Uniform radical flux in a spherical undercut cavity

Geometry and premises

A cavity in tungsten lies beneath a mask of zero thickness with a circular opening. Its wall is the part of a sphere of radius R below the mask plane, and the rim of the opening is the circle in which that plane cuts the sphere. Put the origin at the centre of the sphere and measure the polar angle θ from the z axis, which points out through the centre of the aperture. The aperture is a flat disk in the plane z = R cos β. The wall occupies β < θ ≤ π, and the missing cap θ < β is the fraction

f = (1 − cos β)/2, 0 < f < 1,

of the area of the sphere. The aperture has radius a = R sin β. Since sin²β = 4f(1 − f), the areas of aperture and wall are

A_a = 4πR² f(1 − f), A_w = 4πR²(1 − f), so that A_a/A_w = f. (1)

For f < 1/2 the cavity undercuts the mask by R − a.

Fluorine atoms enter from above. A flux is a number of atoms per unit time and unit surface area, and F(P) is the flux arriving at the wall point P, with first and repeated impacts both counted. The radiance I is the number of atoms per unit time, unit solid angle and unit area normal to their direction of flight. With ψ the angle to the surface normal, the integral of cos ψ dΩ over a hemisphere is π. A diffuse (cosine-law) source of flux E therefore has radiance E/π in every direction of its hemisphere.

The premises are these.

(a) The state is steady, the wall is held fixed, and atoms fly in straight lines without gas-phase collisions.

(b) Entry is diffuse, with the same flux J₀ at every point of the aperture. Atoms that leave through the aperture do not return.

(c) An atom that strikes the wall is lost with probability S, where 0 ≤ S ≤ 1, independent of position, direction, speed and flux.

(d) An atom that is not lost is re-emitted diffusely from its point of impact.

We show in two ways that every wall point receives

F = J₀ f/[f + S(1 − f)]. (2)

First derivation: the exchange integral equation

Take two points P and P′ on the sphere, a distance d apart. Let the chord between them make angles ψ and ψ′ with the inward normals. An element dA′ at P′ subtends the solid angle cos ψ′ dA′/d² at P. If it emits a diffuse flux E(P′), it contributes E(P′) K dA′ to the flux at P, where

K = cos ψ cos ψ′/(πd²).

The centre of the sphere forms an isosceles triangle with P and P′, so ψ = ψ′ and d = 2R cos ψ. The angles cancel:

K = 1/(4πR²). (3)

A diffuse source anywhere on the sphere thus spreads its atoms evenly over the whole sphere. The cavity is convex, so no chord between wall points is obstructed.

The aperture does not lie on the sphere, but it can be replaced by a source that does. A line of sight from a wall point through the aperture, when continued, meets the missing cap once. Conversely, every chord from a wall point to the cap crosses the aperture. Cap and aperture therefore fill the same set of directions as seen from the wall. A cap emitting the diffuse flux J₀ would send the radiance J₀/π along these directions, as the aperture does. By (3), the flux of atoms making their first impact is

F_d = J₀ × 4πR²f/(4πR²) = J₀ f. (4)

Each wall element re-emits E = (1 − S)F. Adding these contributions to (4) gives the integral equation

F(P) = J₀ f + [(1 − S)/(4πR²)] ∫_wall F(P′) dA′. (5)

The right side does not contain P, so any integrable solution is a constant. The integral is then F A_w, and by (1)

F = J₀ f + qF, with q = (1 − S)(1 − f).

Here q is the probability that an atom survives one impact and then strikes the wall again. Because f > 0, we have q < 1, and the equation has the single solution F = J₀ f/(1 − q). Since 1 − q = f + S(1 − f), this is (2). In the expansion F = J₀ f(1 + q + q² + …), the term in qᵏ is the flux of atoms that have already been re-emitted k times.

Second derivation: rim integral, maximum principle and particle balance

This route uses neither the kernel (3) nor the substitute cap. Without forces or collisions, the steady Boltzmann equation for the velocity distribution h reads v·∇h = 0. The radiance along a unit direction is the integral of h v³ over the speed v, so it too is constant along each straight path.

Look outward from the wall point P along a unit vector u, and let n be the inward normal at P. The radiance arriving from that direction is J₀/π if the line of sight ends on the aperture, and (1 − S)F(P′)/π if it ends on a wall point P′. Hence

F(P) = J₀ g(P) + [(1 − S)/π] ∫_wall F(P′) n·u dΩ, (6)

g(P) = (1/π) ∫_aperture n·u dΩ.

The two ranges of direction together fill the hemisphere. The wall directions therefore carry the total weight 1 − g(P) in the measure n·u dΩ/π.

The first step is to find g. The aperture directions form a patch on the unit sphere about P. By Stokes' theorem its vector area, the integral of u dΩ, equals ½∮ u × du around its boundary. Let Q run along the rim, anticlockwise as seen from above, and put u = (Q − P)/|Q − P|. Then

g(P) = (1/2π) ∮ n·[(Q − P) × dQ]/|Q − P|². (7)

By axial symmetry we may choose

P = R(sin θ, 0, cos θ), n = −P/R,

Q = R(sin β cos φ, sin β sin φ, cos β), 0 ≤ φ ≤ 2π.

With the abbreviations b = 1 − cos θ cos β and c = sin θ sin β,

|Q − P|² = 2R²(b − c cos φ),

n·[(Q − P) × dQ/dφ] = R²(c cos β cos φ − cos θ sin²β)
= R²[(cos β − cos θ) − (b − c cos φ) cos β].

Substitution in (7) gives

g = (1/4π) ∫₀^2π [(cos β − cos θ)/(b − c cos φ) − cos β] dφ.

For b > |c|, the integral of 1/(b − c cos φ) over a period is 2π/√(b² − c²). Here b² − c² = (cos β − cos θ)², and cos β > cos θ on the wall. The first term therefore integrates to 2π whatever the value of θ, and

g = (1 − cos β)/2 = f. (8)

The second step is to prove that F is uniform. Let F be bounded, with supremum F₊ and infimum F₋ over the wall. Replacing F(P′) in (6) by either bound and using (8) gives, at every P,

J₀ f + qF₋ ≤ F(P) ≤ J₀ f + qF₊,

where again q = (1 − S)(1 − f). Thus F₊ − F₋ ≤ q(F₊ − F₋). Since q < 1, it follows that F₊ = F₋.

The third step fixes the constant by counting atoms. They enter at the rate J₀A_a and are lost on the wall at the rate SFA_w. From any point of the flat aperture, every downward line of sight ends on the wall, whose radiance is now known to be (1 − S)F/π. The outgoing flux in the aperture is therefore diffuse and equal to (1 − S)F. In the steady state

J₀A_a = SFA_w + (1 − S)FA_a. (9)

Dividing by A_w and using (1),

F = J₀ f/[S + (1 − S)f] = J₀ f/[f + S(1 − f)].

This constant satisfies (6), so it is the unique bounded solution, and it agrees with (2).

What each route assumes

Both routes rest on premises (a) to (d), and in both R cancels. They use the spherical shape and the uniformity of S at different points.

The first route needs a property of every pair of points on the sphere, the constant kernel (3), and it needs F to be integrable. It does not need a uniform S to prove that F is uniform. If S depends on position, the factor 1 − S(P′) moves inside the integral in (5), and the right side is still independent of P. Equation (2) then holds with S replaced by its area average over the wall.

Diffuse entry is used in the first route at a single step, equation (4). For any other entry distribution, with first-impact flux F_d(P) of wall average ⟨F_d⟩, the re-emitted atoms still supply a constant flux C. For uniform S it obeys C = q(⟨F_d⟩ + C), so that

F(P) = F_d(P) + q⟨F_d⟩/(1 − q).

All variation along the wall then comes from the first impacts.

The second route needs a property of single points: the aperture must have the same weight g from everywhere on the wall. The sphere is used to establish this in (8) and to evaluate the area ratio in (1). The remaining steps need a convex cavity, a flat aperture and a bounded F. They use the uniformity of S twice, to take 1 − S outside the integral in (6) and to make the outgoing radiance uniform in (9). The argument therefore holds for any convex cavity with a flat aperture and constant g, with f read as A_a/A_w.

Fluorine atoms in a model tungsten cavity

Equation (2) gives F = J₀ at S = 0 and F = fJ₀ at S = 1. The fraction of the entering atoms that is lost on the wall is

η = SFA_w/(J₀A_a) = S/[f + S(1 − f)].

Suppose that every lost atom is spent in etching, that ν fluorine atoms remove one metal atom, and that the metal has number density N_W. The wall then recedes along its normal at the speed

w = SF/(νN_W) = ηfJ₀/(νN_W). (10)

Since η rises with S to 1 at S = 1, the speed cannot exceed the supply limit fJ₀/(νN_W).

Take R = 500 nm and a = 200 nm, with the centre below the mask, so that f = 0.0417. Let the incoming atoms, of mass m = 19 amu, have the Maxwell distribution of a gas of density N = 1.0 × 10¹⁴ cm⁻³ at T = 300 K. Then

J₀ = (N/4)√(8k_BT/(πm)) = 1.45 × 10¹⁸ cm⁻² s⁻¹.

With the assumed model parameters ν = 6 and N_W = 6.0 × 10²² cm⁻³, three assumed values of S give the following results for the model:

S = 0.01: F/J₀ = 0.813, η = 0.195, w = 0.327 nm/s

S = 0.1: F/J₀ = 0.303, η = 0.727, w = 1.22 nm/s

S = 1: F/J₀ = 0.0417, η = 1, w = 1.68 nm/s

Raising S from 0.1 to 1 multiplies the speed by 1.38, less than the ratio of the loss probabilities, because the flux in the cavity falls as S rises.

The wall flux F/J₀ and the lost fraction η, which by (10) is also the speed w divided by its supply limit, are plotted against S for the model cavity with f = 0.0417. For S well below f, most atoms leave again through the aperture, F stays near J₀ and the speed grows almost in proportion to S. The curves cross at S = f, beyond which F falls toward fJ₀ and the speed levels off at the supply limit.

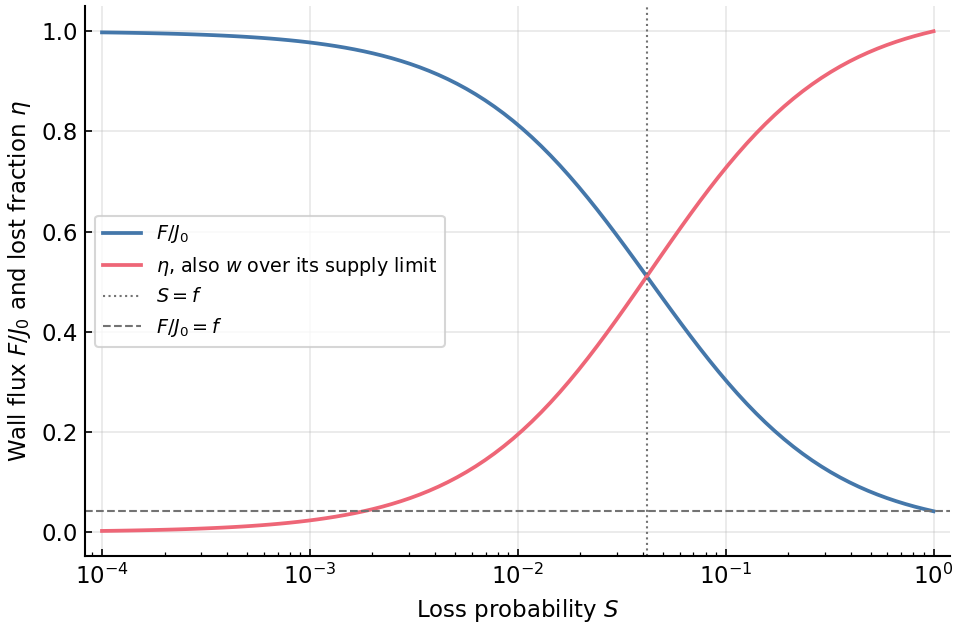

Since w is the same everywhere, the wall moves in a time dt onto the concentric sphere of radius R + w dt. To first order in dt, this sphere meets the mask plane in a circle of radius a + (R/a)w dt, which lies beyond the edge of a fixed opening. Equation (10) thus gives the speed at the instant when the rim of the cavity and the edge of the opening coincide.